\section*{Moving orbitals and forces in a current-carrying gold chain}

\subsection*{Problem}

A straight model chain of Au atoms, each of mass $M=197$~amu, lies along $x$ with spacing $a$. Take $N\to\infty$ atoms with periodic boundary conditions. Atom $n$, at position $X_n$, contributes one electron and one real, normalised orbital $\chi_n\propto\exp(-|\mathbf r-X_n\mathbf e_x|^2/2\sigma^2)$. The overlap and Hamiltonian matrices are
\begin{equation}
S_{mn}=s(X_n-X_m),\qquad s(x)=e^{-x^2/4\sigma^2},\qquad
H_{mn}=(\varepsilon-\gamma)S_{mn}+\gamma\,\delta_{mn}.
\end{equation}
The assumed parameters are $a=2.5$~\AA, $\sigma=1.0$~\AA, $\varepsilon=-5$~eV and $\gamma=4$~eV, so all numerical results belong to this model. States with coefficient vectors $c_j$ and occupations $f_j$ have the energy $E=\sum_jf_jc_j^\dagger Hc_j+U$, where $U$ is a pair repulsion between the ions.

At $t=0$ the Bloch states whose phase $q$ per site lies in $-\pi/2+\delta<q<\pi/2+\delta$ are doubly occupied. The band energy at the upper end of this interval exceeds that at the lower end by $eV$, with $V=1$~V and $e>0$. At this instant atom $0$ passes through its lattice site with velocity $v=100$~m/s along $+x$, while the other atoms rest on their sites.

(a) Derive the equations of motion of electrons and ions in a basis that moves with the atoms.
(b) Find the current and the electronic tension of the chain, and compare with the tension at $V=0$.
(c) Find the forces on atom $0$ and on its two neighbours.

\subsection*{Solution (a)}

\paragraph{What is held fixed.}
The ions are classical, with Cartesian coordinates $X_A$. The basis functions are linearly independent and depend on time through these coordinates. The occupations are constant. The energy depends on the instantaneous coefficients and coordinates, as for an adiabatic density functional, and defines the Hermitian Kohn--Sham matrix by $\partial E/\partial c_j^\dagger=f_jHc_j$. The derivative $\partial_A=\partial/\partial X_A$ is taken at fixed coefficients. For a state $\psi=\sum_\mu c_\mu\chi_\mu$, with its label $j$ suppressed, define
\begin{equation}
|\partial_A\psi\rangle=\sum_\mu c_\mu|\partial_A\chi_\mu\rangle,\qquad
(B_A)_{\mu\nu}=\langle\chi_\mu|\partial_A\chi_\nu\rangle,\qquad
B=\sum_A\dot X_AB_A .
\end{equation}

\paragraph{One Lagrangian gives both equations.}
Take
\begin{equation}
L=\sum_A\tfrac12M_A\dot X_A^2+\sum_jf_j\,\mathrm{Re}\langle\psi_j|i\hbar\dot\psi_j\rangle-E .
\end{equation}
After an integration by parts in time, a variation $\delta\psi$ changes $\mathrm{Re}\langle\psi|i\hbar\dot\psi\rangle$ by $2\,\mathrm{Re}\langle\delta\psi|i\hbar\dot\psi\rangle$. Varying the coefficients therefore gives $i\hbar\langle\chi_\mu|\dot\psi\rangle=(Hc)_\mu$. Since $\dot\psi$ contains the motion of the orbitals as well as $\dot c$, this is the time-dependent Kohn--Sham equation
\begin{equation}\label{eq:tdks}
i\hbar S\dot c=(H-i\hbar B)\,c .
\end{equation}

\paragraph{Why the non-Hermitian term conserves the norm.}
The product rule gives $\partial_AS=B_A+B_A^\dagger$, hence $\dot S=B+B^\dagger$. With Eq.~\eqref{eq:tdks},
\begin{equation}
\frac{d}{dt}\,c^\dagger Sc=c^\dagger(B+B^\dagger)c
+2\,\mathrm{Re}\Big[-\frac{i}{\hbar}c^\dagger Hc-c^\dagger Bc\Big]=0 .
\end{equation}

\paragraph{Moving an ion also varies the states.}
A displacement $\delta X_A$ produces $\delta\psi=\partial_A\psi\,\delta X_A$, so
\begin{equation}\label{eq:raw}
F_A=M_A\ddot X_A=-\partial_AE+2\sum_jf_j\,\mathrm{Re}\langle\partial_A\psi_j|i\hbar\dot\psi_j\rangle .
\end{equation}
Introduce the projector onto the basis, $P=\sum_{\mu\nu}|\chi_\mu\rangle(S^{-1})_{\mu\nu}\langle\chi_\nu|$, and $Q=1-P$. Equation~\eqref{eq:tdks} fixes $P\dot\psi$, and the motion of the orbitals fixes $Q\dot\psi$:
\begin{equation}
i\hbar|\dot\psi\rangle=\sum_\mu|\chi_\mu\rangle(S^{-1}Hc)_\mu
+i\hbar\sum_{A'}\dot X_{A'}\,Q|\partial_{A'}\psi\rangle .
\end{equation}
Insert this in Eq.~\eqref{eq:raw} and use $\mathrm{Re}(iz)=-\mathrm{Im}\,z$:
\begin{align}
F_A&=-\partial_AE+\sum_jf_jc_j^\dagger\big(B_A^\dagger S^{-1}H+HS^{-1}B_A\big)c_j
-\sum_{A'}\Omega_{AA'}\dot X_{A'},\label{eq:force}\\
\Omega_{AA'}&=2\hbar\sum_jf_j\,\mathrm{Im}\langle\partial_A\psi_j|Q|\partial_{A'}\psi_j\rangle .\label{eq:omega}
\end{align}

\paragraph{The velocity term does no work.}
Because $Q$ is Hermitian, $\Omega$ is antisymmetric and $\sum_{AA'}\dot X_A\Omega_{AA'}\dot X_{A'}=0$. Equation~\eqref{eq:tdks} also gives
\begin{equation}
\dot E=\sum_A\dot X_A\,\partial_AE-\sum_jf_jc_j^\dagger\big(B^\dagger S^{-1}H+HS^{-1}B\big)c_j .
\end{equation}
This is minus the power of the first two terms of Eq.~\eqref{eq:force}, so $E+\sum_A\frac12M_A\dot X_A^2$ is conserved. For a complete basis $Q=0$, and the velocity term vanishes.

\subsection*{Solution (b)}

\paragraph{The overlap enters the normalisation and the band.}
For a matrix whose elements $Y_{mn}=Y_l$ depend on $l=n-m$, write $Y(q)=\sum_lY_le^{iql}$. The solutions of $Hc=E_qSc$ are
\begin{equation}
c_n=\frac{e^{iqn}}{\sqrt{NS(q)}},\qquad
E_q=\varepsilon-\gamma+\frac{\gamma}{S(q)},\qquad
S(q)=1+2\sum_{l\ge1}s(la)\cos ql ,
\end{equation}
with nearest-neighbour overlap $s(a)=0.210$. Including spin, $\sum_jf_j$ becomes $N\int_{\rm occ}dq/\pi$. As $S(q)$ is even, the condition on the band edges of the occupied interval reads
\begin{equation}
\frac{\gamma}{S(\pi/2+\delta)}-\frac{\gamma}{S(\pi/2-\delta)}=eV ,
\end{equation}
with the root $\delta=0.296$. Each state moves with the group velocity $(a/\hbar)\,dE_q/dq$. The net electron flow is along $+x$ and carries a current of magnitude
\begin{equation}
I=\frac{e}{\pi\hbar}\int_{\rm occ}\frac{dE_q}{dq}\,dq=\frac{2e^2}{h}V=77.5\ \mu\mathrm A .
\end{equation}

\paragraph{Zero net force leaves room for a tension.}
For these states $S^{-1}Hc=E_qc$. Apart from the force due to $U$, the first two terms of Eq.~\eqref{eq:force} then reduce to $-c^\dagger(\partial_AH-E_q\,\partial_AS)c$ per electron. Each off-diagonal element depends on one distance, so atoms $l$ sites apart interact with the pair force (positive for attraction)
\begin{equation}
\varphi_l=2s'(la)\int_{\rm occ}\frac{dq}{\pi}\,\frac{(\varepsilon-\gamma-E_q)\cos ql}{S(q)} .
\end{equation}
On each atom the pair forces from left and right cancel, as do those from $U$. A cut through the chain is crossed by $l$ pairs of range $l$. With $\partial_aS(q)=2\sum_{l\ge1}l\,s'(la)\cos ql$, the electronic tension is
\begin{equation}\label{eq:tension}
T=\sum_{l\ge1}l\varphi_l
=\int_{\rm occ}\frac{dq}{\pi}\,(\varepsilon-\gamma-E_q)\frac{\partial_aS(q)}{S(q)}
=-\gamma\int_{\rm occ}\frac{dq}{\pi}\,\frac{\partial_aS(q)}{S(q)^2}.
\end{equation}
The last form is the derivative of the band energy per atom with respect to $a$ at fixed $\delta$.

\paragraph{The second force term removes the energy zero.}
In Eq.~\eqref{eq:tension} the part with $\varepsilon-\gamma$ comes from $-\partial_AE$ and equals $2.13$~eV/\AA. The part with $-E_q$ comes from the $B_A$ terms and equals $-1.43$~eV/\AA. A shift of the energy zero changes $\varepsilon$, and with it both parts, but $\varepsilon$ cancels from their sum:
\begin{equation}
T=0.698\ \text{eV/\AA}=1.12\ \mathrm{nN}.
\end{equation}
For $\delta=0$ the same integral gives $1.22$~nN. The current lowers the electronic tension by $0.099$~nN, or $8.1$ per cent.

The tension integral, Eq.~\eqref{eq:tension}, depends on the bias only through the shift $\delta$ of the occupied interval. The figure shows $T$ against $V$, with $\delta$ found anew at each bias and with $a=2.5$~\AA, $\sigma=1.0$~\AA\ and $\gamma=4$~eV held fixed. Because $S(q)$ is even, $T$ is even in $\delta$: it falls from its zero-current value of $1.22$~nN quadratically at small bias, whichever way the current flows.

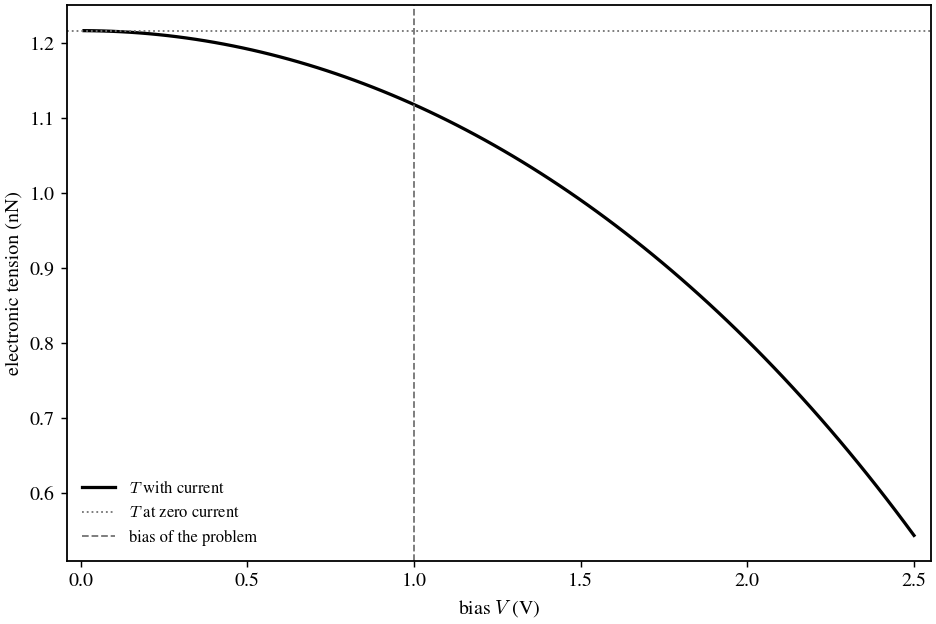

\subsection*{Solution (c)}

\paragraph{The overlap function determines the projection.}
The coordinate $X_n$ moves the single orbital $\chi_n$. Differentiating $s(X_n-X_m)$ gives
\begin{equation}
b_{mn}=\langle\chi_m|\partial_n\chi_n\rangle=s'(la),\qquad
D_{mn}=\langle\partial_m\chi_m|\partial_n\chi_n\rangle=-s''(la).
\end{equation}
The real symmetric matrix $G_{mn}=\langle\partial_m\chi_m|Q|\partial_n\chi_n\rangle$ is therefore $G=D-b^\dagger S^{-1}b$, with elements
\begin{equation}
G_l=\int_0^\pi\frac{dq}{\pi}\left[D(q)-\frac{|b(q)|^2}{S(q)}\right]\cos ql .
\end{equation}
For neighbours, $D_1=-0.223$~\AA$^{-2}$, and the projection changes this to $G_1=-0.210$~\AA$^{-2}$.

\paragraph{The current supplies the imaginary part.}
With $\rho_l=\sum_jf_jc_{j,n}^*c_{j,n+l}$, Eq.~\eqref{eq:omega} becomes
\begin{equation}
\Omega_l\equiv\Omega_{n,n+l}=2\hbar\,G_l\,\mathrm{Im}\,\rho_l,\qquad
\mathrm{Im}\,\rho_l=\int_{\pi/2-\delta}^{\pi/2+\delta}\frac{dq}{\pi}\,\frac{\sin ql}{S(q)} .
\end{equation}
The states with $|q|<\pi/2-\delta$ have cancelled in pairs $\pm q$. Thus $\Omega_l$ is odd in $\delta$: it vanishes at zero current and reverses with the current. Here $\mathrm{Im}\,\rho_1=0.187$, so
\begin{equation}
\Omega_1=2\hbar\,\big(-0.210\ \text{\AA}^{-2}\big)(0.187)=-8.29 \times 10^{-16}\ \mathrm{kg/s}.
\end{equation}

\paragraph{The moving atom acts on its neighbours.}
Since the pair forces cancel, the total force on atom $m$ at $t=0$ is $F_m=-\Omega_{m0}v=\Omega_mv$. Hence
\begin{equation}
F_0=0,\qquad F_{1}=-F_{-1}=\Omega_1v=-0.0829\ \mathrm{pN}.
\end{equation}
Both neighbours are pulled towards atom $0$, each with an acceleration $|F_1|/M=2.53 \times 10^{11}$~m/s$^2$. The power $\sum_mF_m\dot X_m$ is zero, as the antisymmetry of $\Omega$ requires: the moving atom feels no force, and the atoms that feel one are at rest.